\section*{Solution key: TE--TM effective field and optical spin Hall pattern in a birefringent microcavity}

\subsection*{Problem and premises}

A model planar semiconductor microcavity supports a lower polariton branch with two polarisation states for each in-plane wavevector $\mathbf k=k(\cos\varphi,\sin\varphi)$. The TM state has its in-plane electric field along $\mathbf k$, and the TE state has it perpendicular to $\mathbf k$. Both dispersions are taken as parabolic, with a common energy $E_0$ at $k=0$ and masses $m_\mathrm{TM}$ and $m_\mathrm{TE}$.

Polaritons are injected at $\varphi=0$ in the TM or the TE state. One elastic scattering event carries each of them to a direction $\varphi$. The event keeps $k$ and the in-plane polarisation vector. Afterwards the polariton evolves freely until it leaves the cavity. The lifetime $\tau$ after scattering is the same for both polarisations, arrivals are independent and steady in time, and interactions and further scattering are left out.

Required are the effective field, the steady circular polarisation degree from the smallest possible model, its comparison with the result for any $\varphi$, and the change made by in-plane birefringence with axes $x$ and $y$.

\textbf{Conventions.} A state is written as $(a_x,a_y)$, the normalised amplitudes of the in-plane field, with time factor $e^{-i\omega t}$. The Stokes components are the expectation values $s_j=\langle\sigma_j\rangle$ of
\begin{equation}
\sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.
\label{eq:pauli}
\end{equation}
Thus $s_1=+1$ means polarisation along $x$, and $s_1=-1$ means polarisation along $y$. The circular degree is $s_3=2\,\mathrm{Im}(a_x^*a_y)$. It equals $+1$ for $(1,i)/\sqrt2$, whose field rotates from $x$ towards $y$.

\subsection*{(a) The effective field [5 marks]}

The unit vector along $\mathbf k$ is $\mathbf n=(\cos\varphi,\sin\varphi)$. The Hamiltonian gives the energy $E_\mathrm{TM}$ to the component along $\mathbf n$ and $E_\mathrm{TE}$ to the perpendicular one:
\begin{equation}
H=E_\mathrm{TM}\,\mathbf n\mathbf n^{T}+E_\mathrm{TE}\,(1-\mathbf n\mathbf n^{T}).
\label{eq:proj}
\end{equation}
With $\cos^2\varphi=(1+\cos2\varphi)/2$, $\sin^2\varphi=(1-\cos2\varphi)/2$ and $\sin\varphi\cos\varphi=\tfrac12\sin2\varphi$, the projector becomes
\begin{equation}
\mathbf n\mathbf n^{T}=\tfrac12\left(1+\sigma_1\cos2\varphi+\sigma_2\sin2\varphi\right).
\end{equation}
Insertion into \eqref{eq:proj} gives
\begin{equation}
H=\bar E+\frac{\hbar\Omega}{2}\left(\sigma_1\cos2\varphi+\sigma_2\sin2\varphi\right),
\label{eq:H}
\end{equation}
where $\bar E=(E_\mathrm{TM}+E_\mathrm{TE})/2$ and
\begin{equation}
\hbar\Omega=E_\mathrm{TM}-E_\mathrm{TE}=\frac{\hbar^2k^2}{2}\left(\frac1{m_\mathrm{TM}}-\frac1{m_\mathrm{TE}}\right).
\label{eq:Omega}
\end{equation}
The mean energy $\bar E$ depends on $k$ alone, so elastic scattering is understood as scattering at fixed $\bar E$. The second term of \eqref{eq:H} has the form $\tfrac{\hbar}{2}\boldsymbol\Omega\cdot\boldsymbol\sigma$ with
\begin{equation}
\boldsymbol\Omega=\Omega\,(\cos2\varphi,\ \sin2\varphi,\ 0).
\label{eq:field}
\end{equation}
This field lies in the plane of the two linear Stokes components and turns twice while $\mathbf k$ turns once. In the circular basis $|\pm\rangle=(1,\pm i)/\sqrt2$ the same fact appears as a phase of the coupling:
\begin{equation}
\langle+|H|-\rangle=\frac{\hbar\Omega}{2}\,e^{-2i\varphi}.
\label{eq:circ}
\end{equation}

\subsection*{(b) The smallest model: two modes on a diagonal [6 marks]}

One outgoing direction with two polarisation modes suffices. Choose $\varphi=\pi/4$, where $\cos2\varphi=0$ and $\sin2\varphi=1$. Equation \eqref{eq:H} reduces to
\begin{equation}
H=\bar E+\frac{\hbar\Omega}{2}\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\label{eq:two}
\end{equation}
The $x$ and $y$ modes are degenerate in this direction and are coupled with strength $\hbar\Omega/2$. The eigenstates are $(1,1)/\sqrt2$ at $\bar E+\hbar\Omega/2$ and $(1,-1)/\sqrt2$ at $\bar E-\hbar\Omega/2$. They are the TM and TE states of the diagonal direction.

TM injection at $\varphi=0$ supplies the polarisation $x$, so the state just after scattering is $(1,0)$. It is the equal sum of the two eigenstates. Apart from the common phase $e^{-i\bar Et/\hbar}$, its evolution is
\begin{equation}
\begin{pmatrix}a_x(t)\\a_y(t)\end{pmatrix}
=\begin{pmatrix}\cos(\Omega t/2)\\-i\sin(\Omega t/2)\end{pmatrix}.
\label{eq:amp}
\end{equation}
The Stokes components follow from \eqref{eq:pauli}:
\begin{equation}
s_1(t)=\cos\Omega t,\qquad s_2(t)=0,\qquad s_3(t)=-\sin\Omega t.
\label{eq:time}
\end{equation}
Linear polarisation is converted into circular polarisation and back at the angular frequency $\Omega$.

Under steady arrival, the time $t$ elapsed since scattering is distributed among the polaritons present as $e^{-t/\tau}/\tau$. The steady Stokes components $P_j$ are the averages of $s_j(t)$ with this weight. Since both modes leave the cavity at the same rate, the emitted light has the same components. With $u=\Omega\tau$,
\begin{equation}
P_3=-\int_0^\infty\frac{e^{-t/\tau}}{\tau}\sin(\Omega t)\,dt=-\frac{u}{1+u^2},
\qquad
P_1=\frac{1}{1+u^2}.
\label{eq:avg}
\end{equation}
For TE injection the initial state is $(0,1)$. The two amplitudes exchange their roles, which reverses the signs of $s_1$ and $s_3$. The steady circular degree is then $+u/(1+u^2)$.

\subsection*{(c) Four diagonal directions and numbers [5 marks]}

On the four diagonals $\cos2\varphi$ vanishes, and the coupling in \eqref{eq:two} is multiplied by $\sin2\varphi=\pm1$. Replacing $\Omega$ by $-\Omega$ in \eqref{eq:avg} reverses $P_3$. For $\Omega>0$ and TM injection the signs are therefore
\begin{equation}
\begin{array}{c|cccc}
\varphi&\pi/4&3\pi/4&5\pi/4&7\pi/4\\\hline
\sin2\varphi&+1&-1&+1&-1\\
P_3&-&+&-&+
\end{array}
\label{eq:signs}
\end{equation}
This is the alternating pattern, with one representative direction per quadrant.

For the numerical case the wavenumber is given as $k=0.003$ nm$^{-1}$. The assumed masses of the model correspond to $m_\mathrm{TM}c^2=24$ eV and $m_\mathrm{TE}c^2=25$ eV, and the assumed lifetime is $\tau=4$ ps. Equation \eqref{eq:Omega} gives
\begin{equation}
\hbar\Omega=0.292\ \mathrm{meV},\qquad
\Omega=0.444\ \mathrm{ps}^{-1},\qquad
u=1.77.
\end{equation}
The sign is positive because $m_\mathrm{TM}<m_\mathrm{TE}$. The magnitude of the circular degree on each diagonal is
\begin{equation}
|P_3|=\frac{u}{1+u^2}=0.428.
\label{eq:num}
\end{equation}
At $\varphi=\pi/4$ with TM injection, the fraction of polaritons in $|+\rangle$ is $(1+P_3)/2=0.286$, and the fraction in $|-\rangle$ is $0.714$.

The dependence on lifetime follows from
\begin{equation}
\frac{d}{du}\,\frac{u}{1+u^2}=\frac{1-u^2}{(1+u^2)^2}.
\label{eq:opt}
\end{equation}
For positive $u$ the degree rises up to $u=1$, where it equals $1/2$, and falls beyond. In the model the best lifetime is $1/\Omega=2.25$ ps. The assumed lifetime is longer, so part of the circular polarisation is averaged away by continued precession.

\subsection*{(d) General statement for any direction [6 marks]}

The matrices \eqref{eq:pauli} obey $[\sigma_1,\sigma_2]=2i\sigma_3$ and its cyclic permutations. For $H=\bar E+\tfrac\hbar2\boldsymbol\Omega\cdot\boldsymbol\sigma$, the equation of motion $\dot s_j=(i/\hbar)\langle[H,\sigma_j]\rangle$ becomes
\begin{equation}
\frac{d\mathbf s}{dt}=\boldsymbol\Omega\times\mathbf s.
\label{eq:prec}
\end{equation}
Multiply by $e^{-t/\tau}$ and integrate from $0$ to $\infty$. Integration by parts turns the left side into $\mathbf P-\mathbf s(0)$, and the right side is $\tau\,\boldsymbol\Omega\times\mathbf P$. Hence
\begin{equation}
\mathbf P=\mathbf s(0)+\tau\,\boldsymbol\Omega\times\mathbf P.
\label{eq:steady}
\end{equation}
Let $\mathbf s(0)=(p,0,0)$ with $p=+1$ for TM and $p=-1$ for TE injection, and write $\tau\boldsymbol\Omega=(w_1,w_2,0)$. The three components of \eqref{eq:steady} are
\begin{equation}
P_1=p+w_2P_3,\qquad P_2=-w_1P_3,\qquad P_3=w_1P_2-w_2P_1.
\end{equation}
Substitution of the first two into the third gives $P_3(1+w_1^2+w_2^2)=-p\,w_2$, and therefore
\begin{equation}
\mathbf P=\frac{p}{1+w_1^2+w_2^2}\left(1+w_1^2,\ w_1w_2,\ -w_2\right).
\label{eq:P}
\end{equation}
For the TE--TM field \eqref{eq:field}, $w_1=u\cos2\varphi$ and $w_2=u\sin2\varphi$. The circular degree is
\begin{equation}
P_3(\varphi)=-p\,\sin2\varphi\,\frac{\Omega\tau}{1+\Omega^2\tau^2}.
\label{eq:osh}
\end{equation}

\textbf{Comparison with the two-mode model.} At $\varphi=\pi/4$ and $p=1$, equation \eqref{eq:P} gives $P_1=1/(1+u^2)$, $P_2=0$ and $P_3=-u/(1+u^2)$. These are the averages found in (b), component by component. By \eqref{eq:osh}, the circular degree in any direction is its value at $\varphi=\pi/4$ multiplied by $\sin2\varphi$. This factor is the component of the unit vector $\boldsymbol\Omega/\Omega$ perpendicular to the injected Stokes vector. At $\varphi=0,\pi/2,\pi,3\pi/2$ the field is parallel or antiparallel to that vector, no precession occurs, and $P_3=0$. These four directions bound the quadrants, and the sign of $\sin2\varphi$ alternates between neighbouring quadrants.

\subsection*{(e) Added birefringence [6 marks]}

Birefringence with axes $x$ and $y$ is modelled by a term $\tfrac12\hbar\Omega_b\sigma_1$ independent of $\mathbf k$. For $\Omega_b>0$ it raises the $x$ mode above the $y$ mode by $\hbar\Omega_b$. The total field is
\begin{equation}
\boldsymbol\Omega_\mathrm{tot}=(\Omega\cos2\varphi+\Omega_b,\ \Omega\sin2\varphi,\ 0).
\end{equation}
At $\varphi=0$ this field points along the first Stokes axis. The injected TM and TE states remain eigenstates there, so $\mathbf s(0)=(p,0,0)$ still holds. With $v=\Omega_b\tau$, equation \eqref{eq:P} yields
\begin{equation}
P_3(\varphi)=-\frac{p\,u\sin2\varphi}{A+B\cos2\varphi},\qquad
A=1+u^2+v^2,\quad B=2uv.
\label{eq:bire}
\end{equation}
Because $A-B=1+(u-v)^2$ and $A+B=1+(u+v)^2$, the denominator is positive in every direction. The zeros and signs of $P_3$ are therefore those of \eqref{eq:osh}: aligned birefringence keeps the four alternating quadrants and reshapes each lobe.

For $u,v>0$ the extremum in $0<\varphi<\pi/2$ follows from
\begin{equation}
\frac{d}{d\theta}\,\frac{\sin\theta}{A+B\cos\theta}=\frac{A\cos\theta+B}{(A+B\cos\theta)^2},\qquad\theta=2\varphi.
\end{equation}
The single zero in this interval is at $\cos2\varphi_m=-B/A$. The lobe is displaced from $\pi/4$ towards $\pi/2$, where the birefringence opposes the first component of the TE--TM field. Since $\sin2\varphi_m=\sqrt{A^2-B^2}/A$, the peak magnitude is
\begin{equation}
|P_3|_\mathrm{max}=\frac{u}{\sqrt{A^2-B^2}}.
\label{eq:peak}
\end{equation}
Expansion of the radicand gives
\begin{equation}
A^2-B^2=(1+u^2)^2+v^2\left(v^2+2-2u^2\right).
\label{eq:cond}
\end{equation}
Birefringence thus raises the peak above $u/(1+u^2)$ when $0<v^2<2(u^2-1)$. The peak cannot exceed $1/2$, because \eqref{eq:P} implies $|P_3|\le|w_2|/(1+w_2^2)\le1/2$.

\subsection*{(f) Numerical comparison [4 marks]}

Take the assumed birefringent splitting $\hbar\Omega_b=0.2$ meV, which gives $v=1.22$. For TM injection, equations \eqref{eq:osh} and \eqref{eq:bire} give:

\begin{center}
\begin{tabular}{ccc}
$\varphi$ & $P_3$, TE--TM field alone & $P_3$, with birefringence\\\hline
$\pi/8$ & $-0.302$ & $-0.145$\\
$\pi/4$ & $-0.428$ & $-0.315$\\
$3\pi/8$ & $-0.302$ & $-0.487$\\
$3\pi/4$ & $0.428$ & $0.315$
\end{tabular}
\end{center}

Without birefringence the entries at $\pi/8$ and $3\pi/8$ are equal. With it they differ, because the total field is weaker at $3\pi/8$ than at $\pi/8$. The peak in the first quadrant moves to $\varphi_m=70.0^\circ$ and has magnitude $0.491$. This is larger than the value $0.428$ of the two-mode model without birefringence, in agreement with the condition below \eqref{eq:cond}, since $v^2=1.48$ is smaller than $2(u^2-1)=4.30$.

On the diagonal itself the two-mode model can include the birefringence directly. Its Hamiltonian acquires the diagonal entries $\pm\hbar\Omega_b/2$, and \eqref{eq:bire} gives $|P_3|=u/(1+u^2+v^2)=0.315$. The detuning of the $x$ and $y$ modes lowers their conversion in that direction, while at $\varphi=3\pi/8$ the birefringence increases the magnitude of the circular degree.

The steady circular degree $P_3$ is plotted against the direction $\varphi$ for TM injection at fixed $u=1.77$, without birefringence and with $v=1.22$. Both curves vanish in the same four directions and alternate in sign between neighbouring quadrants. Birefringence makes each lobe asymmetric and moves its peak towards the $y$ axis, at $\varphi=\pi/2$ or $3\pi/2$.

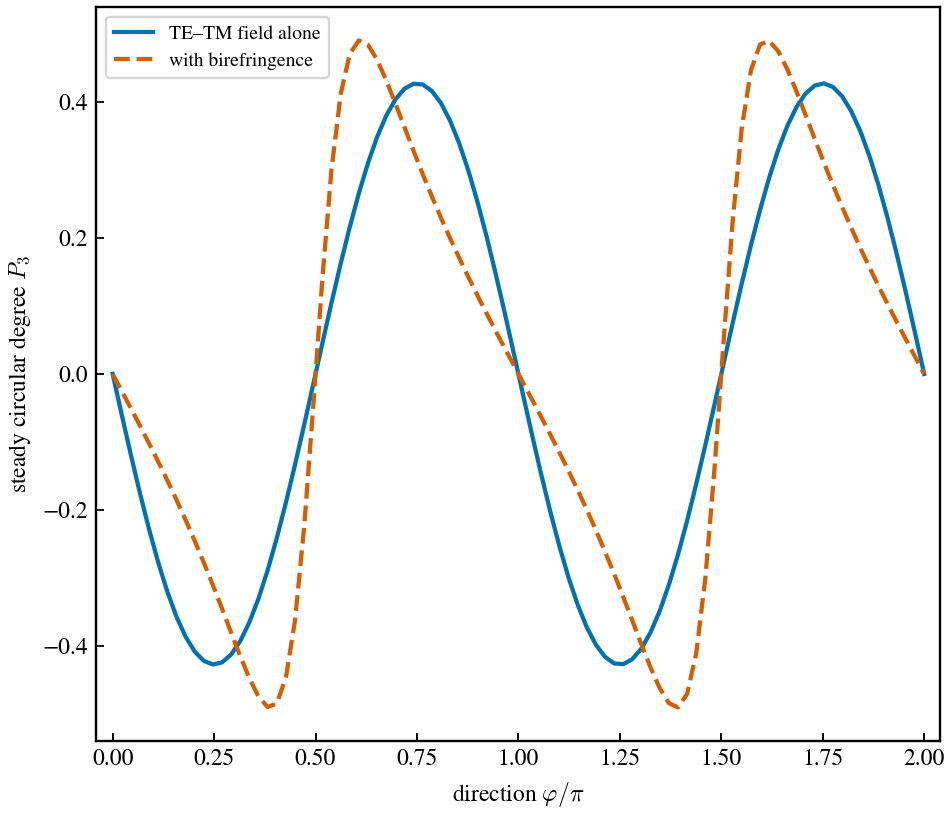

\subsection*{Final answer}

The TE--TM splitting acts as the field $\Omega(\cos2\varphi,\sin2\varphi,0)$ on the Stokes vector. Under the stated premises the steady circular degree is
\begin{equation}
P_3=\mp\sin2\varphi\,\frac{\Omega\tau}{1+\Omega^2\tau^2},
\end{equation}
with the upper sign for TM and the lower sign for TE injection. Birefringence along $x$ and $y$ replaces the denominator by $1+\tau^2(\Omega^2+\Omega_b^2+2\Omega\Omega_b\cos2\varphi)$ and preserves the four alternating quadrants.